\section*{Relaxation times from the saturation of an inhomogeneous donor line}

\subsection*{Model and data}

I want the longitudinal and transverse relaxation times, $T_1$ and $T_2$, of a donor spin ensemble from the saturation of its resonance. My model stands for one hyperfine line of phosphorus donors in natural silicon. It consists of electron spins $1/2$ with an assumed $g$ factor of 2, each shifted in frequency by a static local field that represents the surrounding nuclear spins. Spins with the same shift form a packet. My premises are that every packet obeys the Bloch equations with the same $T_1$ and $T_2$ at all drive strengths, that the packets share one equilibrium polarization and exchange no magnetization, and that each reading is taken in the steady state in a uniform microwave field. The times I infer belong to this model.

The static field lies along $z$, and the microwave field is $2B_1\cos\omega t$ along the laboratory axis $X$. I take $B_1$ and the line width to be small compared with the static field, and keep the co-rotating component of the drive, of amplitude $B_1$. I write $\gamma=g\mu_B/\hbar>0$ and $\omega_1=\gamma B_1$. The packets have angular frequencies $\omega_0+y$, and I assume that their offsets $y$ follow the normalized Gaussian envelope
\begin{equation}
h(y)=\frac{e^{-y^2/\Delta^2}}{\sqrt{\pi}\,\Delta},\qquad \Delta=\sqrt2\,\gamma\sigma ,
\label{eq:env}
\end{equation}
where $\sigma$ is the root-mean-square width in field units.

The detector gives a signal $V$ proportional to $B_1\chi''$ at the line centre, where $\chi''$ is the absorptive susceptibility. Its gain is constant and unknown. The following data are made for this exercise and rounded.

\begin{center}
\begin{tabular}{lcccccc}
reading $i$ & 1 & 2 & 3 & 4 & 5 & 6\\ \hline
$B_{1,i}$ ($\mu$T) & 0.10 & 0.30 & 1.0 & 3.0 & 10 & 30\\
$V_i$ (arb.\ units) & 16.1 & 42.9 & 81.9 & 84.9 & 66.4 & 36.6
\end{tabular}
\end{center}

Each reading has a relative standard error $\epsilon=1.0\,\%$. A further made-up datum is the envelope width $\sigma=100\,\mu$T, with relative standard error $\epsilon_\sigma=2.0\,\%$; it gives $\Delta=24.9\,\mu\mathrm{s}^{-1}$. The six values of $B_1$ share one calibration factor, with relative standard error $\epsilon_c=5.0\,\%$. I take all these errors to be independent.

\subsection*{One packet}

Let $x=\omega-\omega_0$, so that a packet is detuned by $\Omega=y-x$. An electron magnetization precesses according to $\dot{\mathbf M}=\gamma\,\mathbf B\times\mathbf M$. In the frame that rotates with the drive, with the drive along the first axis, the Bloch equations are
\begin{equation}
\begin{aligned}
\dot M_x&=-\Omega M_y-M_x/T_2,\\
\dot M_y&=\Omega M_x-\omega_1M_z-M_y/T_2,\\
\dot M_z&=\omega_1M_y-(M_z-M_0)/T_1 .
\end{aligned}
\end{equation}
I normalize each packet to the equilibrium magnetization $M_0$ of the whole line and apply the weight $h$ afterwards. In the steady state the first equation gives $M_x=-\Omega T_2M_y$, and the second then gives $M_y(1+\Omega^2T_2^2)=-\omega_1T_2M_z$. Inserting this in the third, I find
\begin{equation}
M_y=-\frac{\omega_1T_2M_0}{1+\Omega^2T_2^2+s},\qquad s=\omega_1^2T_1T_2 .
\end{equation}

The laboratory component is $M_X=M_x\cos\omega t-M_y\sin\omega t$. I define the susceptibilities by $\mu_0M_X=2B_1(\chi'\cos\omega t+\chi''\sin\omega t)$ and the static susceptibility by $\mu_0M_0=\chi_0\omega_0/\gamma$. With $r=\sqrt{1+s}$ and $\Gamma=r/T_2$, one packet has
\begin{equation}
\chi''_{\rm p}=\frac{\chi_0\omega_0}{2r}\,\frac{\Gamma}{\Omega^2+\Gamma^2},\qquad
\chi'_{\rm p}=\frac{\chi_0\omega_0}{2}\,\frac{\Omega}{\Omega^2+\Gamma^2}.
\label{eq:packet}
\end{equation}
The drive lowers the absorption peak by the factor $r^2$ and widens it by the factor $r$, so its area falls as $1/r$. In the dispersion the drive enters through $\Gamma$, with no prefactor.

\subsection*{The sum over packets}

Since the packets are independent, I integrate \eqref{eq:packet} over $y$ with the weight $h(y)$. For $\Gamma/\Delta\to0$ at fixed $x/\Delta$, the Lorentzian $\Gamma/(\Omega^2+\Gamma^2)$ acts as $\pi$ times a delta function, and $\Omega/(\Omega^2+\Gamma^2)$ acts as the principal value of $1/\Omega$. This gives the Portis result,
\begin{equation}
\chi''=\frac{\pi}{2}\,\chi_0\omega_0\,\frac{h(\omega-\omega_0)}{\sqrt{1+s}},\qquad
\chi'=\frac{\chi_0\omega_0}{2}\,\mathrm{P}\!\!\int\frac{h(y)}{y-x}\,dy .
\label{eq:portis}
\end{equation}
In this limit the absorption keeps the shape of the envelope, the signal $B_1/\sqrt{1+s}$ rises to a plateau, and the dispersion does not saturate. The condition $\Gamma\ll\Delta$ involves the driven packet width, so a sufficiently strong drive violates it.

For finite packet width I introduce
\begin{equation}
B_h=\frac{1}{\gamma\sqrt{T_1T_2}},\qquad a=\frac{1}{T_2\Delta},\qquad
b=\frac{B_1}{B_h},\qquad u=\frac{\Gamma}{\Delta}=ar ,
\label{eq:defs}
\end{equation}
so that $s=b^2$. I also use the Faddeeva function, which for $\operatorname{Im}\zeta>0$ is
\begin{equation}
w(\zeta)=e^{-\zeta^2}\operatorname{erfc}(-i\zeta)=\frac{i}{\pi}\int_{-\infty}^{\infty}\frac{e^{-t^2}}{\zeta-t}\,dt .
\end{equation}
With the envelope \eqref{eq:env}, $t=y/\Delta$ and $\zeta=x/\Delta+iu$, the two packet integrals are the real and imaginary parts of this integral:
\begin{equation}
\chi''=\frac{\sqrt\pi\,\chi_0\omega_0}{2\Delta}\,\frac{\operatorname{Re}w(\zeta)}{r},\qquad
\chi'=-\frac{\sqrt\pi\,\chi_0\omega_0}{2\Delta}\,\operatorname{Im}w(\zeta).
\label{eq:voigt}
\end{equation}
The absorption is a Voigt profile. At its centre $w(iu)=E(u)\equiv e^{u^2}\operatorname{erfc}u$, and the signal takes Castner's form,
\begin{equation}
V(B_1)=A\,\frac{b}{\sqrt{1+b^2}}\;E\!\left(a\sqrt{1+b^2}\right).
\label{eq:castner}
\end{equation}
The amplitude $A$ is the unknown gain times $\sqrt\pi\,\chi_0\omega_0B_h/(2\Delta)$, so it tells me nothing about the times.

Since $E(0)=1$, setting $a=0$ recovers the Portis curve, with plateau $A$. For large $u$, $E\simeq1/(\sqrt\pi\,u)$, and if also $B_1\gg B_h$ the signal falls as $1/B_1$. For $a\ll1$ the curve therefore has two bends, one at $B_h$ and one where $u$ reaches unity, near
\begin{equation}
B_c=\frac{B_h}{a}=\sqrt2\,\sigma\sqrt{\frac{T_2}{T_1}} .
\end{equation}
The first bend fixes the product of the times and the second their ratio. Solving \eqref{eq:defs} gives
\begin{equation}
T_2=\frac{1}{a\Delta},\qquad T_1=\frac{a\Delta}{\gamma^2B_h^2}.
\label{eq:times}
\end{equation}

\subsection*{Inversion}

I begin with $a=0$. Then $Y=(B_1/V)^2=(B_h^2+B_1^2)/A^2$ is linear in $B_1^2$, and readings 1 and 4 give
\begin{equation}
A^2=\frac{B_{1,4}^2-B_{1,1}^2}{Y_4-Y_1},\qquad B_h^2=A^2Y_1-B_{1,1}^2 .
\end{equation}
The values are $A=86.2$ and $B_h=0.526\,\mu$T. The Portis curve increases monotonically, whereas reading 6 has dropped to a fraction 0.42 of this plateau, so the data require $a>0$. Keeping these two estimates and solving \eqref{eq:castner} at reading 6, I get the starting value $a=0.0177$.

Because the errors are relative and equal, I fit the logarithms of the readings by minimizing
\begin{equation}
Q=\frac{1}{\epsilon^2}\sum_{i=1}^{6}\rho_i^2,\qquad \rho_i=\ln\frac{V_i}{V(B_{1,i})},
\end{equation}
over $\mathbf p=(\ln A,\ln B_h,\ln a)$, with $B_h$ expressed in a fixed unit. The derivative $E'=2uE-2/\sqrt\pi$ gives
\begin{equation}
q\equiv-\frac{d\ln E}{d\ln u}=\frac{2u}{\sqrt\pi\,E(u)}-2u^2 .
\end{equation}
Together with $d\ln r/d\ln b=s/(1+s)$, this yields the logarithmic slope of the saturation curve,
\begin{equation}
m\equiv\frac{\partial\ln V}{\partial\ln B_1}=1-\frac{s}{1+s}\,(1+q).
\label{eq:slope}
\end{equation}
The field $B_h$ enters \eqref{eq:castner} through $B_1/B_h$, and $a$ enters through $u$. Hence
\begin{equation}
\delta\ln V=\delta\ln A-m\,\delta\ln B_h-q\,\delta\ln a ,
\end{equation}
and row $i$ of the Jacobian $J$ is $(1,-m_i,-q_i)$.

I iterate the Gauss--Newton step $\delta\mathbf p=(J^{\mathsf T}J)^{-1}J^{\mathsf T}\boldsymbol\rho$ from the starting values. After four steps, a fifth would change each parameter by less than one part in $10^5$. The result is
\begin{equation}
A=100.3,\qquad B_h=0.601\,\mu\mathrm T,\qquad a=0.0252,
\end{equation}
with $Q=3.2$ for three degrees of freedom; every residual is smaller than $2\epsilon$. The second bend is at $B_c=23.8\,\mu$T, between readings 5 and 6. Equation \eqref{eq:times} gives $T_1=56.1\,\mu$s and $T_2=1.59\,\mu$s.

The two-point Portis estimate makes the product $T_1T_2$ larger than the fitted one by a factor 1.31. It omits the factor $E$, which is 0.972 at reading 1 but already 0.870 at reading 4, and it accounts for that extra loss of signal by an earlier onset of saturation.

\subsection*{How the errors carry through}

Let $e_i$ be the error of $\ln V_i$. To first order in these errors the fitted parameters move by $\delta\mathbf p=(J^{\mathsf T}J)^{-1}J^{\mathsf T}\mathbf e$, where I evaluate $J$ at the fit. Eliminating $\delta\ln A$ from the normal equations replaces $m_i$ and $q_i$ by their deviations $\tilde m_i$ and $\tilde q_i$ from their means over the readings. I define $S_{mm}=\sum\tilde m_i^2$, $S_{qq}=\sum\tilde q_i^2$, $S_{mq}=\sum\tilde m_i\tilde q_i$ and $D=S_{mm}S_{qq}-S_{mq}^2$. The remaining equations are
\begin{equation}
\begin{pmatrix}S_{mm}&S_{mq}\\ S_{mq}&S_{qq}\end{pmatrix}
\begin{pmatrix}\delta\ln B_h\\ \delta\ln a\end{pmatrix}
=-\sum_i\begin{pmatrix}\tilde m_i\\ \tilde q_i\end{pmatrix}e_i .
\end{equation}
Their solution is $\delta\ln B_h=\sum k_ie_i$ and $\delta\ln a=\sum l_ie_i$, with
\begin{equation}
k_i=\frac{S_{mq}\tilde q_i-S_{qq}\tilde m_i}{D},\qquad
l_i=\frac{S_{mq}\tilde m_i-S_{mm}\tilde q_i}{D}.
\end{equation}
Both sets of weights sum to zero, so a relative error common to all readings leaves the times unchanged. For independent errors of variance $\epsilon^2$ I obtain
\begin{equation}
\begin{gathered}
\operatorname{var}\ln B_h=\frac{\epsilon^2S_{qq}}{D},\qquad
\operatorname{var}\ln a=\frac{\epsilon^2S_{mm}}{D},\\
\operatorname{cov}(\ln B_h,\ln a)=-\frac{\epsilon^2S_{mq}}{D}.
\end{gathered}
\label{eq:cov}
\end{equation}
Here $S_{mm}=2.16$, $S_{qq}=0.371$ and $S_{mq}=-0.769$. The readings thus fix $B_h$ to 1.3\,\% and $a$ to 3.2\,\%, with a correlation coefficient of $0.86$.

The other two errors act outside the fit. If all quoted fields are too large by a factor $1+\kappa$, the fitted $B_h$ is too large by the same factor, while $A$ and $a$ stay as they are, because \eqref{eq:castner} depends on $B_1/B_h$. The width $\sigma$ enters through $\Delta$ in \eqref{eq:times}. To first order, therefore,
\begin{equation}
\begin{aligned}
\delta\ln T_1&=\sum_i(l_i-2k_i)\,e_i+\delta\ln\sigma-2\kappa,\\
\delta\ln T_2&=-\sum_il_i\,e_i-\delta\ln\sigma .
\end{aligned}
\end{equation}
The last two columns of the table give the percentage changes of $T_1$ and $T_2$ per percent of change in one reading.

\begin{center}
\begin{tabular}{crrrrr}
$i$ & $\rho_i$ (\%) & $m_i$ & $q_i$ & $l_i-2k_i$ & $-l_i$\\ \hline
1 & $0.74$ & $0.972$ & $0.028$ & $0.46$ & $1.09$\\
2 & $-1.08$ & $0.794$ & $0.031$ & $0.48$ & $0.46$\\
3 & $0.65$ & $0.226$ & $0.054$ & $0.49$ & $-1.41$\\
4 & $-0.75$ & $-0.090$ & $0.133$ & $0.29$ & $-1.75$\\
5 & $0.68$ & $-0.361$ & $0.366$ & $-0.37$ & $-0.34$\\
6 & $-0.24$ & $-0.711$ & $0.712$ & $-1.35$ & $1.95$
\end{tabular}
\end{center}

Adding the independent contributions gives
\begin{equation}
\begin{aligned}
\operatorname{var}\ln T_1&=\epsilon^2\,\frac{S_{mm}+4S_{mq}+4S_{qq}}{D}+\epsilon_\sigma^2+4\epsilon_c^2,\\
\operatorname{var}\ln T_2&=\epsilon^2\,\frac{S_{mm}}{D}+\epsilon_\sigma^2 .
\end{aligned}
\end{equation}
The readings contribute 1.6\,\% to $T_1$. Without the covariance I would have found 4.2\,\%; the positively correlated errors of $a$ and $B_h$ partly cancel in $a/B_h^2$. With all contributions, the inferred times and their standard errors are
\begin{equation}
T_1=(56.1\pm5.8)\,\mu\mathrm s,\qquad
T_2=(1.59\pm0.06)\,\mu\mathrm s .
\end{equation}
The field calibration supplies the largest part of the variance of $T_1$. It does not affect $T_2$, whose variance comes mostly from the readings.

Equation \eqref{eq:cov} also shows why I need readings beyond the Portis regime. As $a\to0$ at fixed fields and fixed $B_h$, $q_i\simeq2ar_i/\sqrt\pi$, so $S_{qq}$ and $D$ scale as $a^2$ while $S_{mm}$ stays finite. The relative error of $a$ then grows as $1/a$ while that of $B_h$ stays finite: the product $T_1T_2$ remains measurable, but its factors do not. If I delete readings 5 and 6 from $J$ at the same parameters, the error that the readings contribute to $T_2$ rises from 3.2\,\% to 26\,\%, and that of $B_h$ from 1.3\,\% to 2.6\,\%.

\subsection*{Consequences for the plateau and the dispersion}

By \eqref{eq:slope} the signal is stationary where $sq=1$. The fitted curve has its maximum there, at $B_1=2.0\,\mu$T, and reaches a fraction 0.87 of the Portis plateau $A$.

I compare the six readings with the fitted curve \eqref{eq:castner}, for which $a=0.0252$, and with its Portis limit $a=0$, keeping $A=100.3$ and $B_h=0.601\,\mu$T in both. On logarithmic axes the two curves rise together and bend near $B_h$, but only the Portis curve levels off at $A$. The fitted curve follows the readings through the maximum and steepens toward a $1/B_1$ decline beyond $B_c=23.8\,\mu$T.

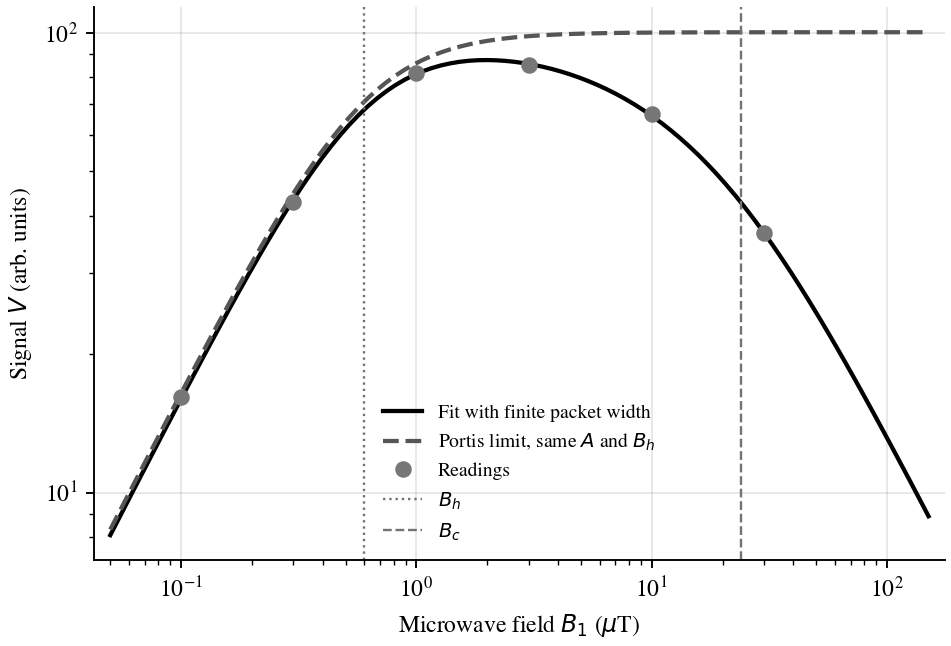

The fit also predicts the dispersion without a further parameter. Differentiating \eqref{eq:voigt} with $w'=-2\zeta w+2i/\sqrt\pi$ gives the slope at the line centre,
\begin{equation}
\left.\frac{\partial\chi'}{\partial\omega}\right|_{\omega_0}=-\frac{\chi_0\omega_0}{\Delta^2}\left[1-\sqrt\pi\,uE(u)\right].
\end{equation}
Relative to their values at vanishing drive, where $u=a$, the central absorption is $E(u)/[rE(a)]$ and the dispersion slope is $[1-\sqrt\pi\,uE(u)]/[1-\sqrt\pi\,aE(a)]$. At reading 4, with $u=0.13$, the absorption has fallen to 0.18 while the slope retains 0.84. At reading 6, with $u=1.26$, the two fractions are 0.0075 and 0.19. In this model the absorption saturates on the field scale $B_h$ and the dispersion on the larger scale $B_c$, so the unsaturated dispersion of \eqref{eq:portis} applies for $a\ll1$ and $B_1\ll B_c$.